## The exponent of a film crack at the interface, from six amplitudes

A crack runs through a film, normal to its surface, and ends at the bonded interface with the substrate. Close to the tip the film and the substrate act as two quarter-plane pairs, and no length enters the problem. The opening field then separates into a power of the distance $r$ from the tip and a function of angle. Six real amplitudes span that function, and their compatibility fixes the exponent.

### Geometry and conventions

Material 1 is the film, $x<0$; material 2 is the substrate, $x>0$. The crack lies on the negative $x$ axis with its tip at the origin, and its faces at $\theta=\pm\pi$ carry no traction. Both solids are linear elastic and isotropic, in plane strain, with shear modulus $\mu_j$, Poisson ratio $0\le\nu_j<1/2$ and $\kappa_j=3-4\nu_j$. Displacement and traction are continuous at $x=0$. The load is symmetric about the crack plane.

With $c_j=(\kappa_j+1)/\mu_j$, the Dundurs parameters are

$$
\alpha=\frac{c_2-c_1}{c_2+c_1},\qquad
\beta=\frac{(\kappa_2-1)/\mu_2-(\kappa_1-1)/\mu_1}{c_2+c_1}.
$$

Since $c_j=8/E_j'$, where $E_j'=2\mu_j/(1-\nu_j)$ is the plane-strain modulus, $\alpha=(E_1'-E_2')/(E_1'+E_2')$. A positive $\alpha$ means a film with the larger plane-strain modulus.

The stress is written as $r^{-s}$ with $0<s<1$, and the displacement as $r^{\lambda}$ with $\lambda=1-s$. The strain energy near the tip is then finite, because $\int_0 r^{1-2s}\,dr$ converges for $s<1$.

### The six amplitudes

In the Kolosov–Muskhelishvili representation, with $z=x+iy$,

$$
2\mu(u_x+iu_y)=\kappa\varphi-z\overline{\varphi'}-\overline{\psi},\qquad
f=\varphi+z\overline{\varphi'}+\overline{\psi}.
$$

Traction is continuous across a line when $f$ is continuous up to a constant; for fields proportional to $r^\lambda$ that constant is zero. In the upper half plane take

$$
\varphi_1=Az^\lambda,\quad \psi_1=Bz^\lambda,\qquad
\varphi_2=az^\lambda,\quad \psi_2=bz^\lambda .
$$

Here $A$ and $B$ are complex. Mirror symmetry makes $a$ and $b$ real and gives the field in the lower half plane. There are six real amplitudes and six real conditions: two on the crack face and four on the interface.

**Crack face.** Setting $f_1=0$ at $\theta=\pi$ gives

$$
\overline B=-Ae^{2\pi i\lambda}-\lambda\overline A .
$$

**Interface.** Let $q=e^{i\pi\lambda/2}$ and $P=Aq$. At $\theta=\pi/2$, after division by $r^\lambda$,

$$
f_1=(1-q^2)P-2\lambda\overline P,\qquad
f_2=aq+d\,\overline q,\qquad d=b-\lambda a .
$$

The displacement obeys $2\mu(u_x+iu_y)=(\kappa+1)\varphi-f$. Its continuity, with $f_1=f_2=f$, reads

$$
c_1P=c_2aq+\left(\frac1{\mu_1}-\frac1{\mu_2}\right)f .
$$

The definitions of $\alpha$ and $\beta$ give $1/\mu_1-1/\mu_2=(\beta-\alpha)(c_1+c_2)/2$. Division by $(c_1+c_2)/2$ therefore yields

$$
(1-\alpha)P=(1+\alpha)aq-(\alpha-\beta)f
=(1+\beta)aq-(\alpha-\beta)d\,\overline q .
$$

### Two amplitudes and one determinant

Inserting this $P$ into $f_1=f_2$ leaves one complex equation for the two real amplitudes $a$ and $d$:

$$
E_a\,a+E_d\,d=0,
$$

$$
E_a=-(\alpha+\beta)q+(1+\beta)(q^3+2\lambda\overline q),\qquad
E_d=(1-\beta)\overline q-(\alpha-\beta)(1+2\lambda)q .
$$

A nonzero real pair exists when $\operatorname{Im}(E_a\overline{E_d})=0$. Multiplying out,

$$
\operatorname{Im}(E_a\overline{E_d})=2(1-\beta^2)\sin(\pi\lambda)\,F(\lambda),
$$

$$
F(\lambda)=\cos\pi\lambda+2g\lambda^2-h,\qquad
g=\frac{\alpha-\beta}{1-\beta},\qquad
h=\frac{\alpha-\beta^2}{1-\beta^2}.
$$

For $0<\lambda<1$ the sine is positive, so $F(\lambda)=0$. With $\lambda=1-s$ and $\cos\pi\lambda=-\cos\pi s$ this is the general statement

$$
\boxed{\;\cos\pi s-2(1-s)^2\,\frac{\alpha-\beta}{1-\beta}+\frac{\alpha-\beta^2}{1-\beta^2}=0,\qquad 0<s<1\;}
$$

### One root, and its side of one half

The ratio $(\kappa_j-1)/(\kappa_j+1)=(1-2\nu_j)/[2(1-\nu_j)]$ lies between 0 and $1/2$ for the stated Poisson ratios, so $|\beta|<1/2$. Positive $c_1$ and $c_2$ give $|\alpha|<1$. Hence

$$
F(0)=\frac{1-\alpha}{1-\beta^2}>0,\qquad
F(1)=-\frac{(1-\alpha)(1+2\beta)}{1-\beta^2}<0 .
$$

The slope is $F'=\lambda\,[4g-\pi\sin(\pi\lambda)/\lambda]$. Since $\sin(\pi\lambda)/\lambda$ decreases on $0<\lambda<1$, the bracket increases and changes sign at most once, from negative to positive. $F$ thus falls throughout, or falls and then rises to a negative end value. Either way it has one zero, and the boxed equation has one root.

At the midpoint,

$$
F(1/2)=-\frac{\alpha+\beta}{2(1+\beta)},\qquad
\alpha+\beta=\frac{2(\kappa_2/\mu_2-\kappa_1/\mu_1)}{c_1+c_2}.
$$

So $s>1/2$ when $\alpha+\beta>0$, which is $\mu_1/\kappa_1>\mu_2/\kappa_2$; $s<1/2$ when the inequality is reversed; and $s=1/2$ when the two ratios are equal.

The sign of $\alpha+\beta$ decides on which side of one half the root lies, as the plot of $s$ against $\alpha$ shows for the fixed ratios $\beta/\alpha=0$, $1/4$ and $1/2$. All three curves rise with $\alpha$ and cross $s=1/2$ at $\alpha=0$, where $\alpha+\beta$ changes sign. They lie close together for a film with the larger plane-strain modulus and spread apart for one with the smaller, where a more negative $\beta$ lowers $s$ markedly.

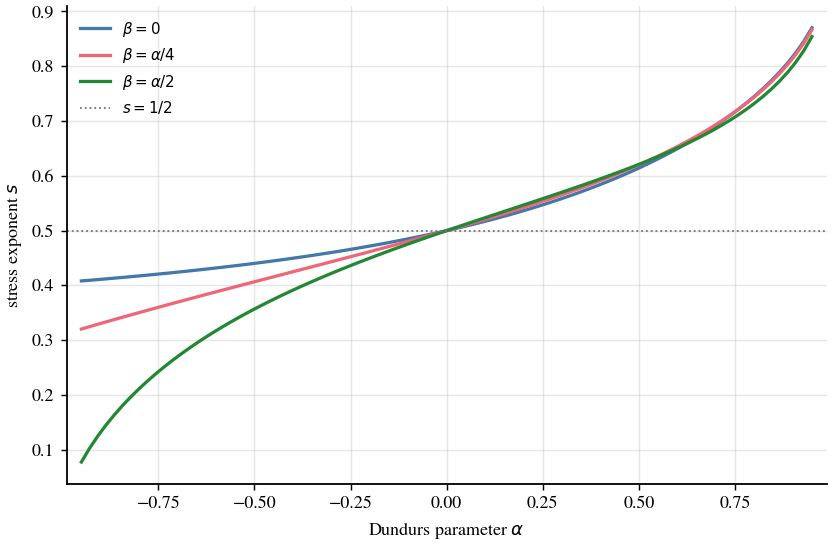

### A member solved in closed form

Let the two solids share one shear modulus and differ in Poisson ratio. Then $\alpha=\beta$, and the displacement condition shortens to $(1-\alpha)P=(1+\alpha)aq$. Equating $f_1$ and $f_2$ and multiplying by $q$ gives

$$
(1-\alpha)(aq^2+d)=(1+\alpha)a\,(q^2-q^4-2\lambda).
$$

The imaginary part does not contain $d$. If $a$ were zero, the equation would give $d=0$ as well; so $a\ne0$, and division by $a\sin\pi\lambda$ leaves $1-\alpha=(1+\alpha)(1-2\cos\pi\lambda)$. Therefore $\cos\pi\lambda=\alpha/(1+\alpha)$. With $\alpha=(\nu_1-\nu_2)/(2-\nu_1-\nu_2)$,

$$
s=\frac1\pi\arccos\left[-\frac{\nu_1-\nu_2}{2(1-\nu_2)}\right].
$$

The boxed equation gives the same result: at $\alpha=\beta$ its quadratic term vanishes and its last term becomes $\alpha/(1+\alpha)$.

### Numbers for a model oxide film on tungsten

The film is a model oxide with an assumed Young modulus of 70 GPa and an assumed Poisson ratio of 0.17. For the tungsten substrate, the room-temperature compiled values by Blaschke are $C_{11}=$ 522.39 GPa, $C_{12}=$ 204.37 GPa and $C_{44}=$ 160.58 GPa. The ratio $2C_{44}/(C_{11}-C_{12})$, which is 1 for an isotropic solid, equals 1.010. The substrate is modelled as isotropic with the Voigt averages

$$
K_2=\frac{C_{11}+2C_{12}}3,\qquad
\mu_2=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
\nu_2=\frac{3K_2-2\mu_2}{2(3K_2+\mu_2)} .
$$

These give $\mu_2=$ 160 GPa and $\nu_2=$ 0.280. The plane-strain moduli are 72.1 GPa for the film and 444 GPa for the substrate.

The table lists the root of the boxed equation for four pairs. The equal-shear pair takes $\nu_1$ from the model oxide and $\nu_2$ from the tungsten model. The reversed pair puts the tungsten model in the film and the model oxide in the substrate, which changes the signs of $\alpha$ and $\beta$. The last column is the factor by which the stress grows when $r$ falls tenfold within the singular field.

| Film / substrate | $\alpha$ | $\beta$ | $s$ | $10^s$ |
|---|---|---|---|---|
| Identical solids | 0 | 0 | 1/2 | 3.16 |
| Equal shear moduli | −0.0710 | −0.0710 | 0.476 | 2.99 |
| Model oxide / tungsten | −0.721 | −0.299 | 0.304 | 2.02 |
| Tungsten / model oxide | 0.721 | 0.299 | 0.699 | 4.99 |

For the equal-shear pair the arccosine gives $s=$ 0.475635, and the root of the general equation is 0.475635. For the model oxide on tungsten, the zero of the two-amplitude determinant gives $s=$ 0.304393, and the general equation gives 0.304393.

### The field that belongs to the root

At the root, $d/a=-E_a/E_d$ is real. For the model oxide on tungsten it equals −0.211. Returning to the unreduced fields with these amplitudes, the interface value of $2\mu_2u_x/(ar^\lambda)$ is 0.96190 from the film side and 0.96190 from the substrate side.

In the substrate straight ahead of the crack, $\theta=0$, the stresses are

$$
\sigma_{yy}=\lambda r^{-s}\,[(1+2\lambda)a+d],\qquad
\sigma_{xx}=\lambda r^{-s}\,[(3-2\lambda)a-d].
$$

Their ratio is $\sigma_{xx}/\sigma_{yy}=$ 0.835. For identical solids $\lambda=1/2$ and $d=0$, and the ratio is 1.

Write the opening stress ahead of the tip as $\sigma_{yy}=Qr^{-s}$, so that $Q$ has the unit Pa m$^s$. Let the crack advance straight into the substrate by a length $\ell$, with this field as the load at distances large compared with $\ell$. Since $\ell$ is the one length in the problem, linearity and dimensions require the energy release rate

$$
\mathcal G(\ell)=C\,\frac{Q^2}{E_2'}\,\ell^{\,1-2s},
$$

where $C$ is a number set by the elastic constants' ratios. For the model oxide on tungsten $1-2s=$ 0.391. At fixed $Q$, halving $\ell$ multiplies $\mathcal G$ by 0.762, and $\mathcal G$ tends to zero with $\ell$. For the reversed pair $1-2s=$ −0.397, and halving $\ell$ multiplies $\mathcal G$ by 1.32.